# Phosphorus dose from the bias charge of a phosphine plasma

Dear colleague,

The charge that passes through your wafer bias lead gives the phosphorus dose once three things are known about each ion species: its fraction of the landing ions, how many phosphorus atoms it carries, and how many electrons it knocks out of the wafer. For singly charged ions the relation is

$$D=\frac{Q}{eA}\,\frac{\sum_i f_i n_i}{\sum_i f_i(1+\gamma_i)} .$$

I derive it twice below. The first derivation counts charge at the wafer surface. The second counts the energy that the bias supply delivers to the sheath. After that I set out what each route assumes, and what happens to the dose when a premise is broken.

## Quantities, signs and a model pulse train

The counting window is the time during which charge is recorded. It may consist of many separate pieces, one in each bias pulse. Within it, $N_i$ ions of species $i$ land on the area $A$, and $N=\sum_i N_i$ is their total number. The other quantities are these.

- $f_i=N_i/N$ is the number fraction of species $i$ among the landing ions, so $\sum_i f_i=1$. If the flux fractions stay constant during the window, $f_i$ equals the flux fraction.
- $n_i$ is the number of phosphorus atoms in one ion.
- $\gamma_i$ is the number of electrons that escape from the wafer per landing ion of species $i$, averaged over the $N_i$ ions.
- $e$ is the positive elementary charge.
- $Q$ is the net positive charge carried to the wafer by landing ions and escaping electrons. I call it the conduction charge.
- $D$ is the number of phosphorus atoms implanted per unit area during the window, averaged over $A$.

Lead current is positive when it flows out of the wafer towards the supply. Two sums recur, and I abbreviate them as

$$\bar n=\sum_i f_i n_i,\qquad S=\sum_i f_i(1+\gamma_i)=1+\sum_i f_i\gamma_i .$$

For numbers, take a model plasma whose ions are PH$^+$, PH$_2^+$ and P$_2^+$. The wafer has a radius of 15 cm and sits at a bias of −2000 V. The lead serves this wafer area alone, and the recorder is gated to the flat tops of the pulses. It has accumulated 0.15 C. The fractions and yields in this table are assumed, so every dose computed from them belongs to the model.

| Ion | $n_i$ | $f_i$ (assumed) | $\gamma_i$ (assumed) |
|---|---|---|---|
| PH$^+$ | 1 | 0.25 | 0.30 |
| PH$_2^+$ | 1 | 0.60 | 0.35 |
| P$_2^+$ | 2 | 0.15 | 0.50 |

These inputs give $\bar n=$ 1.15 and $S=$ 1.36.

## First derivation: charge balance at the wafer

Draw a closed surface around the wafer. It runs through the vacuum just in front of the exposed face and cuts the bias lead behind. Charge can cross it in two places, the face and the lead.

**Charge crossing the face.** A landing ion carries $+e$ inwards. An escaping electron carries $-e$ outwards, which changes the charge inside by $+e$. The two contributions therefore have the same sign. One ion of species $i$, together with the electrons it releases, brings in on average

$$e+\gamma_i e=e(1+\gamma_i).$$

The bias keeps plasma electrons away from the wafer, so no other charge crosses the face. Summing over the ions gives

$$Q=e\sum_i N_i(1+\gamma_i).$$

**Charge crossing the lead.** Let $Q_L$ be the time integral of the lead current over the window, and let $\Delta q$ be the change in the charge stored inside the closed surface. Charge conservation requires

$$\Delta q=Q-Q_L,\qquad\text{so}\qquad Q=Q_L+\Delta q .$$

The term $\Delta q$ is the displacement part of the record. It vanishes when the stored charge is the same at the end of the window as at the start. On steady flat tops the stored charge does not change, and the integrated lead current is $Q$ itself.

**From charge to ions.** Insert $N_i=f_iN$ in the charge sum:

$$Q=eN\sum_i f_i(1+\gamma_i)=eNS,\qquad N=\frac{Q}{eS}.$$

The charge record has now been turned into a number of ions.

**From ions to phosphorus.** Each ion of species $i$ delivers $n_i$ phosphorus atoms, and all of them stay in the wafer. The number of implanted atoms is

$$N_{\rm P}=\sum_i N_i n_i=N\bar n=\frac{Q}{e}\,\frac{\bar n}{S}.$$

Division by $A$ gives

$$D=\frac{N_{\rm P}}{A}=\frac{Q}{eA}\,\frac{\sum_i f_i n_i}{\sum_i f_i(1+\gamma_i)},$$

which is the stated result.

**What the numbers give.** For the model pulse train the ion fluence $N/A$ is 9.74 × 10¹⁴ cm$^{-2}$. It divides among the species as follows.

| Ion | Ions per cm$^2$ | P atoms per cm$^2$ |
|---|---|---|
| PH$^+$ | 2.43 × 10¹⁴ | 2.43 × 10¹⁴ |
| PH$_2^+$ | 5.84 × 10¹⁴ | 5.84 × 10¹⁴ |
| P$_2^+$ | 1.46 × 10¹⁴ | 2.92 × 10¹⁴ |

The last column adds up to $D=$ 1.12 × 10¹⁵ cm$^{-2}$. Reading each elementary charge as one phosphorus atom would have given $Q/(eA)=$ 1.32 × 10¹⁵ cm$^{-2}$. The second atom in P$_2^+$ raises the dose relative to that reading by the factor $\bar n$, and the secondary electrons lower it by the factor $S$. With these inputs the electrons win, and the dose lies below $Q/(eA)$.

**The stopping charge.** If no ions land outside the counting window, solving the result for $Q$ tells you when to end the process. For a target dose $D_*$,

$$Q_*=eAD_*\,\frac{S}{\bar n}.$$

A target of 10¹⁵ cm$^{-2}$ in the model, on the same condition, requires 0.134 C. Because $Q$ is an integral, the pulse shape and the size of the flux drop out. A weaker plasma takes longer to reach $Q_*$, but if it has the same $f_i$ and $\gamma_i$ it delivers the same dose there.

## Second derivation: energy delivered by the bias supply

This route makes no charge balance at the wafer face. It compares the energy drawn from the supply with the work done on charges in the sheath, and then asks how many phosphorus atoms arrive per unit of that energy.

**Energy from the supply.** Take the chamber as the zero of potential and hold the wafer at $-V_0$, with $V_0>0$. The field in the sheath is steady during each flat top, so no displacement current flows and the lead current is pure conduction current. The supply raises the positive charge $Q$ from $-V_0$ to zero, and the energy it delivers is

$$U=QV_0 .$$

Poynting's theorem in its quasi-static form says where this energy goes. It equals the work done by the field on the charges between wafer and chamber, plus the increase in field energy. The field is steady, so the second term is zero. The bulk plasma is an equipotential at chamber potential, so no work is done there. All of $U$ is therefore work done in the sheath.

**Work on one ion.** Let $y$ run from the plasma edge of the sheath, $y=0$, to the wafer, $y=s$. The potential $\phi(y)$ falls from $0$ to $-V_0$, and the field is $E=-d\phi/dy$. The work on an ion that crosses the sheath is

$$e\int_0^s E\,dy=e\,[\phi(0)-\phi(s)]=eV_0 .$$

The shape of $\phi$ does not matter. The profile $\phi=-V_0(y/s)^{4/3}$, for instance, has the field $E=\tfrac43V_0\,y^{1/3}/s^{4/3}$, whose integral from $0$ to $s$ is again $V_0$.

**Work on one secondary electron.** The electron has charge $-e$ and travels the other way, from $s$ to $0$. Both signs reverse:

$$-e\int_s^0E\,dy=eV_0 .$$

The supply thus pays as much for a secondary electron as for an ion.

**Collisions in the sheath.** Suppose an electron ionises a molecule at $y=b$, where the potential is $-u$. The new ion gains $e(V_0-u)$ on its way to the wafer, and the new electron gains $eu$ on its way to the plasma. Together they take $eV_0$, the same as one ion that crosses the whole sheath. Charge exchange at $b$ gives the same total: the first ion has gained $eu$ when it loses its charge, and the ion that replaces it gains $e(V_0-u)$. A plasma electron that enters the sheath and is turned back ends at the potential where it began, and the net work on it is zero. The cost is therefore $eV_0$ for each landing ion and $eV_0$ for each escaping electron, with or without such collisions.

**Charges in transit.** Some charges are partway across when the window opens, and others when it closes. In the steady state the sheath holds the same distribution of charges at both times. The work missing at one end is made up at the other, and the count of whole passages stands.

**Sharing the energy.** Species $i$ and its electrons absorb

$$U_i=eV_0(1+\gamma_i)N_i .$$

With $N_i=f_iN$, the share of species $i$ in the total energy is

$$w_i=\frac{U_i}{\sum_jU_j}=\frac{f_i(1+\gamma_i)}{S}.$$

The unknown number $N$ has cancelled.

**Phosphorus per unit energy.** An ion of species $i$ brings $n_i$ atoms at an energy cost of $eV_0(1+\gamma_i)$. The energy $w_iU$ therefore brings $w_iU\,n_i/[eV_0(1+\gamma_i)]$ atoms. Add the species, divide by $A$ and use $U=QV_0$:

$$D=\frac{1}{A}\sum_i\frac{w_i\,QV_0\,n_i}{eV_0(1+\gamma_i)}
=\frac{Q}{eA}\sum_i\frac{w_in_i}{1+\gamma_i}.$$

Now insert $w_i$. The factor $1+\gamma_i$ cancels in each term:

$$D=\frac{Q}{eA}\sum_i\frac{f_i(1+\gamma_i)}{S}\,\frac{n_i}{1+\gamma_i}
=\frac{Q}{eA}\,\frac{\sum_if_in_i}{\sum_if_i(1+\gamma_i)} .$$

This is the same result, reached from an energy account.

**What the numbers give.** The supply delivers $U=$ 300 J to the model sheath over the whole record. The energy is divided like this.

| Ion | Energy per ion with its electrons (eV) | Share $w_i$ | P atoms per cm$^2$ |
|---|---|---|---|
| PH$^+$ | 2600 | 0.239 | 2.43 × 10¹⁴ |
| PH$_2^+$ | 2700 | 0.596 | 5.84 × 10¹⁴ |
| P$_2^+$ | 3000 | 0.165 | 2.92 × 10¹⁴ |

The sum is 1.12 × 10¹⁵ cm$^{-2}$, in agreement with the first route.

Two consequences follow. First, $V_0$ has cancelled, so at fixed $Q$ and $A$ the bias can change the dose in this model through $f_i$ and $\gamma_i$ alone. Second, $w_i$ is also the share of species $i$ in the charge $Q$, because $U=QV_0$ with one common $V_0$. It differs from $f_i$ when $\gamma_i$ differs from the mean yield $S-1$. In the model P$_2^+$ makes up 0.15 of the ions but 0.165 of the charge. If you put the $w_i$ into the dose formula in place of the $f_i$, you would obtain 1.13 × 10¹⁵ cm$^{-2}$, which is too high by 1.1 %.

## What each route assumes

### Premises of both routes

1. **Every landing ion is singly charged.** This premise sets the $1$ in $1+\gamma_i$.
2. **All delivered phosphorus stays, and none comes from elsewhere.** There is no reflection, no sputter loss and no deposition from neutrals. If a fraction $\eta_i$ of the phosphorus in species $i$ stays, the atom count becomes $\sum_iN_in_i\eta_i$, and $n_i$ must be replaced by $\eta_in_i$.
3. **Electrons leave the wafer through ion impact alone.** Emission by light or by fast neutrals is absent.
4. **Plasma electrons do not reach the wafer.** If $N_e$ of them do, they bring in the charge $-eN_e$. With $\Delta q=0$ the lead then records $Q-eN_e$, and a dose computed from the lead charge is too low by $N_e\bar n/(AS)$.
5. **$Q$ and $A$ belong together.** Any other surface on the same lead that collects ions must be included in $A$, with the same $f_i$ and $\gamma_i$. The result is a mean over $A$. It is also the local dose if the fluence of each species is uniform over $A$.

Charge exchange deserves a separate word, because it leaves the energy account intact and still breaks premise 2. The ion that loses its charge can continue to the wafer as a fast neutral. Let $r_j$ be the number of fast neutrals of kind $j$ per landing ion. Each carries $n_j$ phosphorus atoms that stay in the wafer, and each releases $\gamma_j^0$ electrons. Both routes then give

$$D=\frac{Q}{eA}\,\frac{\bar n+\sum_jr_jn_j}{S+\sum_jr_j\gamma_j^0}.$$

The neutrals add atoms to the numerator, and to the denominator they add no more than the electrons they release.

### Premises of the charge route

This route needs charge conservation and a known $\Delta q$. The voltage may vary during the window, the sheath may move, and the composition may drift. All of that is absorbed in the definitions of $f_i$ and $\gamma_i$ as ratios of counts over the whole window.

The price is the care needed with $\Delta q$. Suppose the wafer is more negatively charged when the window closes than when it opens. Then $\Delta q<0$ and $Q_L=Q-\Delta q$ is larger than $Q$. A dose computed from $Q_L$ is then too high. The remedy is to open and close the window at equal stored charge, or to add $\Delta q$ to the lead record.

### Premises of the energy route

This route needs energy conservation and a stricter set of electrical conditions:

- a constant bias $V_0$ and a steady sheath within each window piece;
- bulk plasma at chamber potential, so that the whole of $V_0$ lies across the wafer sheath;
- equal work functions of wafer and chamber, so that the potential step in the vacuum equals the supply voltage;
- no resistive loss in the wafer or the lead;
- no net exchange of energy between the plasma source and the bias sheath or its supply.

It says nothing about the pulse edges. There the delivered energy is $\int V\,dQ_L$ with a changing $V$, and the field energy changes too. For a record that includes the edges, the charge route is the one that carries the result.

### What the inputs do to the dose

Both routes take $f_i$ and $\gamma_i$ as given. Differentiating $\ln D$ at fixed $Q$ and fixed fractions gives

$$\frac{\partial\ln D}{\partial\gamma_i}=-\frac{f_i}{S}.$$

A yield thus matters in proportion to the abundance of its ion. If all three yields in the model were higher by 0.1, an assumed error, $S$ would rise by the same amount and the dose would fall by 6.8 %.

For the composition, move a number fraction $x$ from PH$_2^+$ to P$_2^+$. Then $\bar n$ rises by $x$, while $S$ changes by $x(\gamma_{{\rm P}_2}-\gamma_{{\rm PH}_2})$. At $x=0$ this means

$$\frac{d\ln D}{dx}=\frac{1}{\bar n}-\frac{\gamma_{{\rm P}_2}-\gamma_{{\rm PH}_2}}{S}.$$

The first term is the extra phosphorus atom, and the second is the extra electron charge. An assumed shift of $x=$ 0.05 raises the model dose at the same $Q$ by 3.8 %. A charge integrator cannot see this shift, so the stopping charge $Q_*$ has to be recomputed whenever the measured ion fractions change.

The dose $D$ is plotted against the shifted fraction $x$ for the model yields and for yields that are all higher by 0.1, with the charge fixed at 0.15 C, the wafer radius at 15 cm and the PH$^+$ fraction at 0.25. Both curves rise with $x$, and the one for the higher yields lies lower throughout. The dose passes $Q/(eA)$ at $x=$ 0.247 with the model yields and at $x=$ 0.365 with the higher ones; beyond that point the second atom in P$_2^+$ outweighs the secondary electrons.

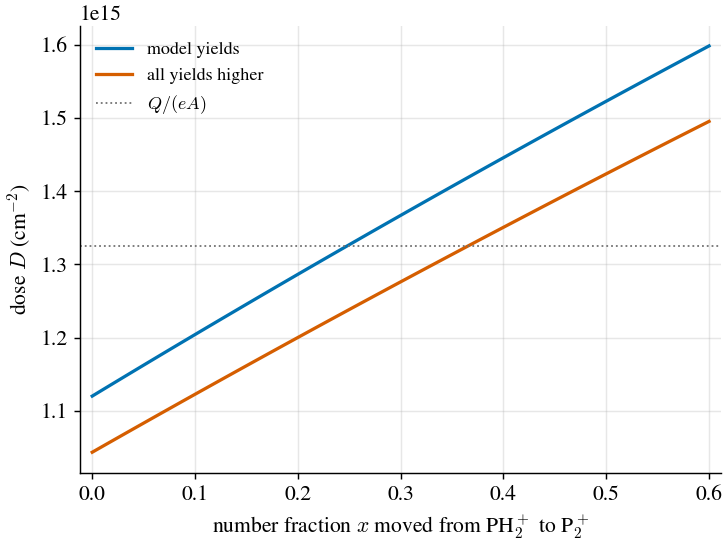

